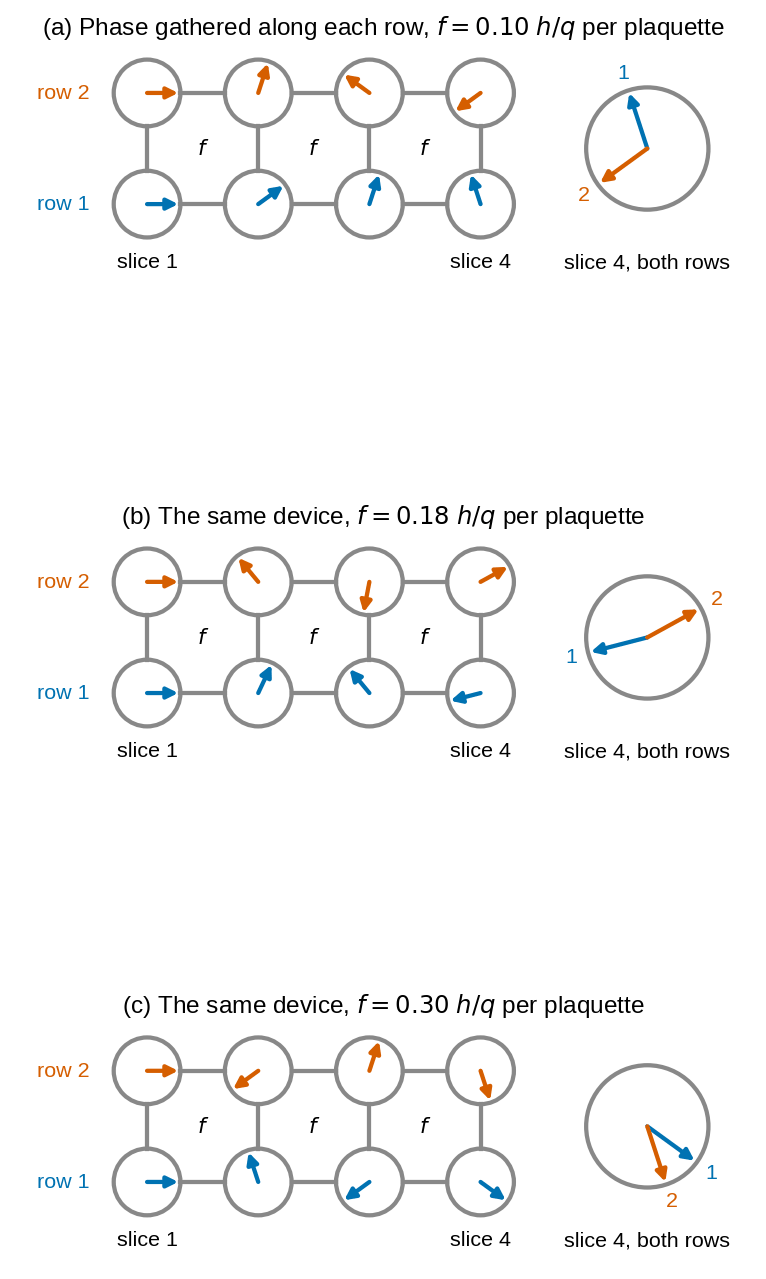

Three fluxes through the same small device: a model strip two sites wide and four slices long, with electrons hopping between neighbouring sites. Each arrow shows the phase gathered by hopping along its row from slice 1. Anticlockwise is positive, and $f$ is the flux through one plaquette.

The dial in (c) caught my eye. It has the largest flux of the three, yet its two arrows lie closest together. Following the rows slice by slice shows why: row 2 turns twice as fast as row 1, and by slice 4 it has almost lapped it.

The direction of a single arrow depends on how I choose to write the field into the hoppings. The angle between the rows is sturdier. The vertical bonds carry no phase here and both arrows start aligned, so the angle at slice 4 is the phase around the outer loop, which encloses three plaquettes:

$$\Delta\varphi = 360^\circ \times 3\,\frac{f}{h/q}.$$

**At what flux would arrow 2 catch arrow 1 exactly?** None of the panels shows it, but (c) is close. The gap changes by $1080^\circ$ per $h/q$, or about $11^\circ$ for each extra $0.01\,h/q$. I read the small angle still missing on the dial in (c), divide by $1080^\circ$, and add the result to 0.30. That gives $f \approx 0.33\,h/q$. It makes sense: three plaquettes then hold one whole flux quantum.

So does the device nearly forget the field there? If the outer loop ruled the transport, (c) should behave more like the field-free device than (a) does. I have the calculated transmission $T$ at one energy, summed over the two open channels, so it can reach 2:

| $f$ ($h/q$) | $T$ |
|---|---|
| 0 | 1.14 |
| 0.10 | 1.12 |
| 0.30 | 0.78 |
| 0.40 | 0.38 |

It goes the other way. Flux (a) hardly changes $T$; flux (c) removes about 0.35, nearly a third. And between 0.30 and 0.40, on either side of my catching point, both values are well below the field-free one.

Back to the drawing, this time at slice 2. There the angle between the rows is the phase around a single plaquette. In (c) it is as wide as the angle on the dial in (a), while in (a) it is still small. An electron can cross between rows at any slice, so the short loops interfere too, and closing the outer loop's phase doesn't close theirs.

Quick check at the catching point: one plaquette has $360^\circ/3 = 120^\circ$, two have $240^\circ$, three have $360^\circ$. Only the longest loop is back to zero. For every loop to return together, each plaquette needs a whole quantum, $f = 1\,h/q$, three times the flux I just estimated.

The run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
